\section*{Question}

\textbf{How does the coalescence behaviour of parapositronium respond when the problem is changed?}

In units with $\hbar=c=1$, the Schr\"odinger ground state of positronium is proportional to $\exp(-m\alpha r/2)$, where $m$ is the electron mass, $\alpha$ the fine-structure constant and $r$ the electron--positron distance. Its logarithmic slope at $r=0$ is the Kato cusp value $-m\alpha/2$. I want to use the Breit equation with a static Coulomb potential instead, and follow the singlet ground state to $r\to0$. What takes the place of the cusp? And what happens to that behaviour if I
\begin{enumerate}
\item double the coupling,
\item double both masses,
\item go to the excited state $2\,{}^1S_0$,
\item make the interaction repulsive, or
\item flatten the potential inside a small radius?
\end{enumerate}
I would like to see the sign and size of each effect from an argument first, and then from a calculation.

\section*{Answer}

Below a radius of order $\alpha/E$, where $E$ is the total energy including the rest masses, the cusp gives way to a divergence $r^\nu$ with $\nu=\sqrt{1-\alpha^2/4}-1$. Your first change alters the exponent, the second and third move the radius, and the fifth removes the divergence. The fourth formally reverses the cusp and leaves the exponent as it is, but the divergent solution is then not square-integrable across the radius where the potential equals $E$. All five follow from one radial equation.

\subsection*{The radial equation}

The model consists of two Dirac particles of equal mass $m$ with a static central potential $V(r)$ and no magnetic, retardation or annihilation terms. Every number below belongs to this model. At total momentum zero the particles have momenta $\mathbf p$ and $-\mathbf p$, with $\mathbf p=-i\nabla$, and
\begin{equation}
\left[(\boldsymbol\alpha_1-\boldsymbol\alpha_2)\cdot\mathbf p+(\beta_1+\beta_2)m+V\right]\psi=E\psi .
\end{equation}
In the Dirac representation, split the sixteen components into four blocks labelled by the signs of $\beta_1$ and $\beta_2$. Each block is a function of $\mathbf r$ and two spins. With $W=E-V$,
\begin{equation}\label{eq:blocks}
\begin{aligned}
(W-2m)\psi_{++}&=\boldsymbol\sigma_1\cdot\mathbf p\,\psi_{-+}-\boldsymbol\sigma_2\cdot\mathbf p\,\psi_{+-},\\
(W+2m)\psi_{--}&=\boldsymbol\sigma_1\cdot\mathbf p\,\psi_{+-}-\boldsymbol\sigma_2\cdot\mathbf p\,\psi_{-+},\\
W\psi_{+-}&=\boldsymbol\sigma_1\cdot\mathbf p\,\psi_{--}-\boldsymbol\sigma_2\cdot\mathbf p\,\psi_{++},\\
W\psi_{-+}&=\boldsymbol\sigma_1\cdot\mathbf p\,\psi_{++}-\boldsymbol\sigma_2\cdot\mathbf p\,\psi_{--}.
\end{aligned}
\end{equation}
For $J=0$ and the parity of the ground state, the blocks $\psi_{++}$ and $\psi_{--}$ are ${}^1S_0$ and the mixed blocks are ${}^3P_0$. Write $\psi_{++}=u_+(r)\chi$ and $\psi_{--}=u_-(r)\chi$, where $\chi$ is the spin singlet, and define $f=u_++u_-$. Since $\boldsymbol\sigma_2\chi=-\boldsymbol\sigma_1\chi$, the last two lines of \eqref{eq:blocks} give
\begin{equation}
\psi_{+-}=\psi_{-+}=\frac1W\,\boldsymbol\sigma_1\cdot\mathbf p\,f\chi .
\end{equation}
The identity $(\sigma_{1i}-\sigma_{2i})\sigma_{1j}\chi=2\delta_{ij}\chi$ then turns the first two lines into $(W\mp2m)u_\pm=-2\nabla\cdot(W^{-1}\nabla f)$. The right side is the same for both signs, so $u_\pm=(W\pm2m)f/(2W)$. Substituting this back, with primes for $d/dr$, gives
\begin{equation}\label{eq:radial}
f''+\left[\frac2r+\frac{V'}{E-V}\right]f'+\left[\frac{(E-V)^2}{4}-m^2\right]f=0 .
\end{equation}

\subsection*{Two regions}

Take $V=-g/r$ with $g>0$, so that $g=\alpha$ is positronium. The two terms of $W=E+g/r$ are equal at
\begin{equation}
r_0=\frac gE .
\end{equation}

\emph{Outside}, let $r\gg r_0$, $g\ll1$ and $|E-2m|\ll m$. Then $V'/W\simeq r_0/r^2$ drops out beside $2/r$, the last bracket of \eqref{eq:radial} becomes $m(E-2m-V)$, and $u_+\simeq f$. This is the Schr\"odinger equation for reduced mass $m/2$, with
\begin{equation}\label{eq:outer}
E_n=2m-\frac{mg^2}{4n^2},\qquad f\propto e^{-r/a}\quad(n=1),\qquad a=\frac{2}{mg}.
\end{equation}
For $r_0\ll r\ll a$ the slope is the Kato value $f'/f=-1/a$.

\emph{Inside}, for $r\ll r_0$, we have $W\simeq g/r$, so $V'/W\simeq1/r$ and
\begin{equation}\label{eq:inner}
f''+\frac3r f'+\frac{g^2}{4r^2}f=0 .
\end{equation}
A power $r^\nu$ solves this if $\nu^2+2\nu+g^2/4=0$. In this region $u_\pm\simeq f/2$ and $f'/W\simeq\nu f/g$, so all four blocks go as $r^\nu$. As the boundary condition I require that $\int|\psi|^2|V|\,d^3r$ converge at the origin, which means $\nu>-1$. For $g<2$ this selects the upper root,
\begin{equation}\label{eq:nu}
\nu=\sqrt{1-\frac{g^2}{4}}-1=-\frac{g^2}{8}-\frac{g^4}{128}-\dots
\end{equation}
For the parapositronium ground state, $\nu=-6.66 \times 10^{-6}$, $r_0=1.41$~fm and $a=106$~pm. For $r\ll r_0$, the function $f$ grows by the fraction $10^{-\nu}-1=1.53 \times 10^{-5}$ each time $r$ is divided by ten.

\subsection*{An estimate and a formula for the crossover}

Both regions are described by the local exponent $s=rf'/f$, which equals $\nu$ inside and $-r/a$ in the cusp region. For reasoning, add the two limits:
\begin{equation}\label{eq:estimate}
s_{\rm est}=-\frac{g^2}{8}-\frac{mg\,r}{2}.
\end{equation}
The first term is even in $g$ and contains no mass; the second is odd in $g$ and proportional to $m$. Since $r_0/a=g^2/4$ to leading order, the two are equal at $r_0/2$. I therefore compare the first four changes at one fixed distance, $r_*=0.704$~fm, which is $r_0/2$ of the unchanged ground state.

For the calculation, put $x=r/r_0$. Equation \eqref{eq:radial} becomes
\begin{equation}\label{eq:scaled}
\frac1w\frac{d}{dx}\left(w\frac{df}{dx}\right)+\left[\frac{g^2}{4}\,\frac{1+2x}{x^2}-k^2\right]f=0,
\qquad w=\frac{x^3}{1+x},
\end{equation}
where $k^2=g^2(m^2/E^2-1/4)$. By \eqref{eq:outer}, $k^2\simeq g^4/(16n^2)$. Now expand in $g^2$ at fixed $x$, with $g\ll1$ and $r\ll a$. The local exponent is of order $g^2$, so the terms in $s^2$ and $k^2$ are of order $g^4$. At order $g^2$ there remains
\begin{equation}
\frac{d}{dx}\left(\frac{ws}{x}\right)=-\frac{g^2}{4}\,\frac{x(1+2x)}{1+x},
\end{equation}
whose solution is
\begin{equation}\label{eq:s}
s=-\frac{g^2}{4}\left[h(x)+C\,\frac{1+x}{x^2}\right],\qquad
h(x)=\frac{1+x}{x^2}\left[x^2-x+\ln(1+x)\right].
\end{equation}
For point charges $s$ has a finite limit at $x=0$, so $C=0$. The limits $h(0)=1/2$ and $h\simeq x$ for $x\gg1$ reproduce $\nu\simeq-g^2/8$ and the Kato slope. The reference value for the comparisons is
\begin{equation}
s_*=-\frac{\alpha^2}{4}\,h(1/2)=-1.24 \times 10^{-5}.
\end{equation}

\subsection*{1. Doubling the coupling}

\emph{Reasoning.} The first term of \eqref{eq:estimate} is multiplied by four and the second by two. The divergence strengthens, its region becomes twice as wide, and $s(r_*)$ should grow by the factor $(4+2)/2=3$.

\emph{Calculation.} With $g=2\alpha$, equation \eqref{eq:nu} gives $\nu=-2.66 \times 10^{-5}$, which is $4.00004$ times the old value. The excess over four comes from the higher terms of the series, which have the same sign as the first. The radius becomes $r_0=2.82$~fm, so $r_*$ now lies at $x\simeq1/4$ and
\begin{equation}
\frac{s(r_*)}{s_*}=\frac{4\,h(1/4)}{h(1/2)}=3.06.
\end{equation}

Equation \eqref{eq:nu} was obtained without expanding in $g$, so it also covers larger increases. An assumed coupling $g=1$ gives $\nu=-0.134$, and $\nu\to-1$ as $g\to2$. For $g>2$ the roots are $-1\pm i\sqrt{g^2/4-1}$. Then $f$ oscillates in $\ln r$ with an amplitude proportional to $1/r$, and no solution meets the boundary condition.

\subsection*{2. Doubling both masses}

\emph{Reasoning.} Equation \eqref{eq:inner} contains no mass, so $\nu$ stays fixed. The cusp term of \eqref{eq:estimate} doubles, and $s(r_*)$ should grow by the factor $(1+2)/2=3/2$.

\emph{Calculation.} Written in the variables $mr$ and $E/m$, equation \eqref{eq:radial} with a Coulomb potential is free of $m$. Hence $E$ doubles, and the new wave function is the old one evaluated at $2r$, up to normalisation. Both lengths are halved, to $r_0=0.704$~fm and $a=52.9$~pm. The point $r_*$ moves to $x=1$:
\begin{equation}
\frac{s(r_*)}{s_*}=\frac{h(1)}{h(1/2)}=\frac{2\ln2}{h(1/2)}=1.49.
\end{equation}

\subsection*{3. Exciting the pair to $2\,{}^1S_0$}

\emph{Reasoning.} Neither term of \eqref{eq:estimate} contains the energy, so $s(r_*)$ should not change at order $g^2$. The state is less tightly bound, $E$ is larger, and $r_0=g/E$ should shrink by a fraction of order $\alpha^2$.

\emph{Calculation.} Equation \eqref{eq:outer} gives $E_2-E_1=3m\alpha^2/16$, so to leading order
\begin{equation}
\frac{\delta r_0}{r_0}=-\frac{E_2-E_1}{2m}=-\frac{3\alpha^2}{32}=-4.99 \times 10^{-6}.
\end{equation}
This shift alters $s(r_*)$ at order $\alpha^4$, as does the change of $k^2$ from $\alpha^4/16$ to $\alpha^4/64$. The exponent \eqref{eq:nu} is the same for both states.

The distance $r$ runs from the power-law region into the cusp region in the figure, which shows $-s$ from \eqref{eq:s} with $C=0$ for the ground state, for doubled coupling and for doubled masses; at this order $2\,{}^1S_0$ shares the ground-state curve. Towards the origin the ground-state curve leaves the Kato line $r/a$ and levels off at $|\nu|=6.66 \times 10^{-6}$, a plateau that doubling the masses leaves in place and doubling the coupling raises about fourfold. At large $r$ only the product $mg$ matters, so the two changed curves merge at twice the Kato line.

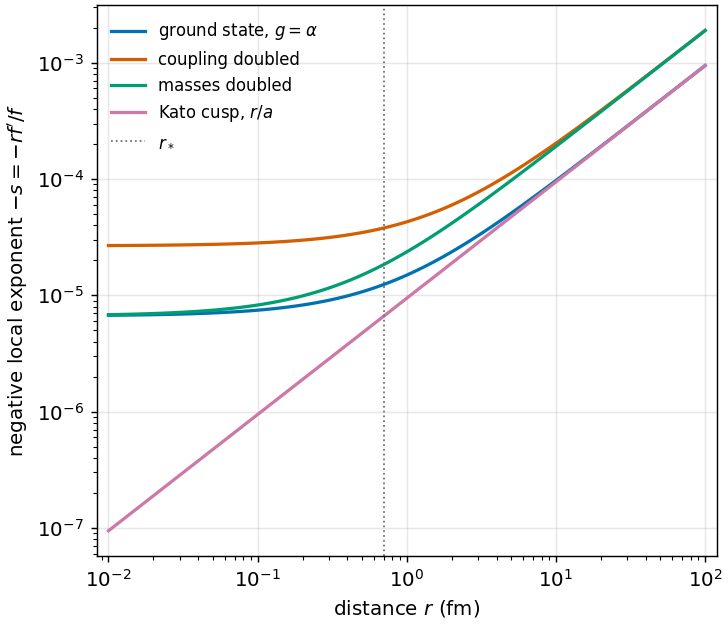

\subsection*{4. Reversing the sign of the potential}

Take $V=+g/r$ with $g=\alpha$, at the threshold energy $E=2m$, where $k=0$.

\emph{Reasoning.} The cusp term of \eqref{eq:estimate} changes sign, while the first term does not. So a solution of \eqref{eq:radial} that is nonzero near the origin should still diverge there, in spite of the repulsion. The two terms cancel at $r_*$, which predicts $s(r_*)\approx0$ and a minimum of $f$ near $x=1/2$.

\emph{Calculation.} For $r\ll r_0$ both $V'$ and $W$ change sign. Their ratio still tends to $1/r$, and $W^2$ still tends to $g^2/r^2$, so \eqref{eq:inner} and \eqref{eq:nu} are unchanged. Now $W=E(1-1/x)$, which is the attractive case with $x$ replaced by $-x$. For $0<x<1$, therefore,
\begin{equation}\label{eq:rep}
s=-\frac{g^2}{4}\,h(-x)=-\frac{g^2}{4}\,\frac{1-x}{x^2}\left[x^2+x+\ln(1-x)\right].
\end{equation}
This gives $s(r_*)/s_*=h(-1/2)/h(1/2)=0.122$, so $f$ is still falling at $r_*$. Its minimum lies at the zero of the square bracket, $x=0.684$, or $r=0.963$~fm.

At $x=1$, $W$ vanishes and \eqref{eq:radial} has a singular point. The integral of $s/x$ from \eqref{eq:rep} converges there, so $f(r_0)$ is finite and nonzero, and the blocks
\begin{equation}
u_\pm=\frac f2\left(1\pm\frac{x}{x-1}\right)
\end{equation}
have a pole. This solution, with its divergence and its minimum, is therefore formal: it is not square-integrable across $r_0$. If local square-integrability is required, its amplitude must be zero, and the wave function vanishes for $r<r_0$.

When the formal solution is continued to $x>1$, the bracket in \eqref{eq:rep} contains $\ln(x-1)$ and a new integration constant. For any value of that constant, the term $x^2$ dominates at large $x$ and gives $f'/f\simeq+mg/2$, the repulsive Kato slope.

\subsection*{5. Flattening the potential}

Return to attraction, and set $V=-g/R$ for $r<R$ and $V=-g/r$ for $r>R$, with $R\ll a$. I compare $f(0)$ with the amplitude $A$ of the cusp form $Ae^{-r/a}$ that $f$ takes for $r\gg r_0$ and $r\gg R$.

\emph{Reasoning.} With $V$ finite, the power law and the cusp at the origin both disappear. The function should follow the point-charge solution down to about $R$ and then level off. For $R\ll r_0$ this predicts an enhancement, $\ln[f(0)/A]\approx|\nu|\ln(r_0/R)$. For $R\gg r_0$ it predicts a reduction, $\ln[f(0)/A]\approx-R/a$. The sign should change near $R=r_0$.

\emph{Calculation.} Let $X=R/r_0$ and work to order $g^2$ at fixed $X$. In the core $V'=0$, and the regular solution of \eqref{eq:radial} is
\begin{equation}
f=f(0)\,\frac{\sin qr}{qr},\qquad (qR)^2=\frac{g^2}{4}(1+2X).
\end{equation}
It has exponent zero and $f'(0)=0$. At the edge of the core, $s=-(qR)^2/3$ and $\ln[f(0)/f(R)]=(qR)^2/6$. Because $V$ is continuous, so are $f$ and $f'$, and matching $s$ to \eqref{eq:s} fixes
\begin{equation}
C=\frac{X^2(1+2X)}{3(1+X)}-X^2+X-\ln(1+X).
\end{equation}
Integrating $s/x$ from \eqref{eq:s} gives, for $x\ge X$,
\begin{equation}
\ln\frac fA=-\frac{g^2}{4}\left[x+\frac1{2x}+\frac{\ln x}{2}-\frac{(1+x)^2}{2x^2}\ln(1+x)-C\,\frac{1+2x}{2x^2}\right].
\end{equation}
The bracket minus $x$ tends to zero at large $x$, so $A$ is the amplitude defined above. Setting $x=X$ and adding $(qR)^2/6$ gives
\begin{equation}\label{eq:core}
\ln\frac{f(0)}{A}=\frac{g^2}{8}\left[\ln\left(1+\frac1X\right)+\frac43+\frac{1}{3(1+X)}-2X\right].
\end{equation}
For $X\ll1$ this is $(g^2/8)[\ln(1/X)+5/3]$, and for $X\gg1$ its leading term is $-g^2X/4=-R/a$. Both predicted limits are recovered.

For $g=\alpha$ and an assumed core radius of $0.01$~fm, equation \eqref{eq:core} gives $4.40 \times 10^{-5}$, against the estimate $3.29 \times 10^{-5}$. For an assumed radius of $10$~fm it gives $-8.45 \times 10^{-5}$, against $-9.45 \times 10^{-5}$. The bracket decreases monotonically with $X$, so it has one zero, at $X=1.08$, or $R=1.52$~fm. A smaller core leaves $f(0)$ above the extrapolated cusp amplitude, and a larger one puts it below.

\subsection*{The point-charge changes side by side}

The last two columns give $s(r_*)/s_*$ from the estimate \eqref{eq:estimate} and from the solution at order $g^2$.

\begin{center}
\begin{tabular}{lcccc}
\hline
Case & $\nu$ & $r_0$ (fm) & Estimated & Calculated\\
\hline
Parapositronium ground state & $-6.66 \times 10^{-6}$ & $1.41$ & $1$ & $1$\\
Coupling doubled & $-2.66 \times 10^{-5}$ & $2.82$ & $3$ & $3.06$\\
Masses doubled & $-6.66 \times 10^{-6}$ & $0.704$ & $3/2$ & $1.49$\\
State $2\,{}^1S_0$ & $-6.66 \times 10^{-6}$ & $1.41$ & $1$ & $1$\\
Repulsion at threshold (formal) & $-6.66 \times 10^{-6}$ & $1.41$ & $0$ & $0.122$\\
\hline
\end{tabular}
\end{center}